Peak lateral field in a split-gate gap at high select current

Setup

Electrons drift along +x from the select gate to the storage gate, across a gap |x| < g/2. Let ψ(x) be the surface potential and E = dψ/dx the magnitude of the lateral field. The gates impose a profile ψ₀ that is 0 before the gap, V after it, and V/2 + Vx/g inside. These levels already include the mobile charge under the gates, but none in the gap.

Take ψ as uniform through a conducting film of thickness d and permittivity ε, coupled to the gates by a capacitance C per area. With Q the magnitude of the electron charge per area in the gap, Gauss's law gives

ε d ψ″ = C(ψ − ψ₀) + Q, with s² = εd/C.

The screening length s is the same everywhere. The cell has g = 20 nm, s = 30 nm and V = 4 V. The select transistor carries an assumed current per width J = 1 A/cm.

Wrong attempt (the answer is wrong)

"The gates set the potential, so Q = 0 in the gap. Then s²ψ″ = ψ − ψ₀. Matching ψ and ψ′ at the gap edges to solutions that decay outside gives, inside the gap,

E(x) = (V/g)[1 − exp(−g/(2s)) cosh(x/s)].

The peak is at mid-gap:

E(0) = (V/g)[1 − exp(−g/(2s))].

This tends to V/(2s) for g ≪ s and to V/g for g ≫ s. For the cell, the peak field is 5.67 × 10⁵ V/cm."

The symptom

At x = 0 this solution has ψ = ψ₀ and ψ″ = 0, so Gauss's law leaves Q = 0. But electrons moving at a finite speed v carry J = Qv, which would then be zero. The select current is not zero.

The faulty line

"So Q = 0 in the gap." The gates fix ψ₀; they do not remove the electrons that carry the current.

Mended derivation

Let the electrons cross the gap at a constant speed v. Then Q = J/v in the gap, and

ψ″ = (ψ − ψ₀)/s² + a, with a = J/(εdv).

Outside the gap the term a is absent. The equation is linear, so the charge adds to ψ the part

−as²[1 − exp(−g/(2s)) cosh(x/s)] inside,
−as² sinh(g/(2s)) exp(−|x|/s) outside.

Value and slope match at both edges. With β = asg/V, the field inside becomes

E(x) = (V/g){1 − exp(−g/(2s))[cosh(x/s) − β sinh(x/s)]}.

The mid-gap field is unchanged, but it is no longer the peak. Setting E′ = 0 gives tanh(x*/s) = β, which lies inside the gap if β < tanh(g/(2s)). There E″ < 0, and outside the gap E decays away from the edges, so

E_peak = (V/g)[1 − exp(−g/(2s)) √(1 − β²)].

Size of the error

Assume d = 5 nm, a relative permittivity of 12 and v = 10⁷ cm/s. Then β = 0.282, below tanh(g/(2s)) = 0.322.

Peak position: x* = 8.71 nm, towards the storage gate
Correct peak field: 6.25 × 10⁵ V/cm
Wrong peak field: 5.67 × 10⁵ V/cm

In this model, the wrong attempt underestimates the peak field by 9.3% of its correct value.

Position x runs from the select-side to the storage-side edge of the gap in the plot of E(x), with g = 20 nm, s = 30 nm, V = 4 V, J = 1 A/cm and the values of d, relative permittivity and v assumed above. The two curves cross at mid-gap, where the wrong attempt has its peak. With the electron charge included, the field is lower on the select side and higher on the storage side, and its peak moves to x* = 8.71 nm.

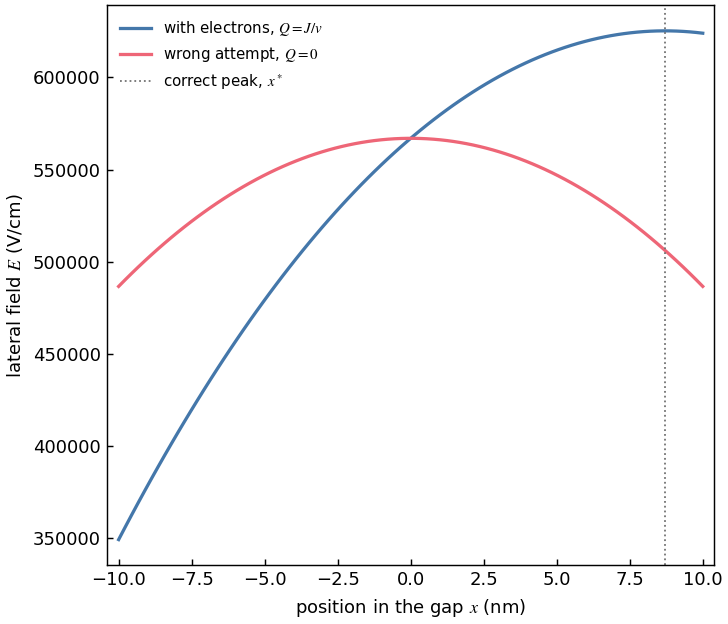

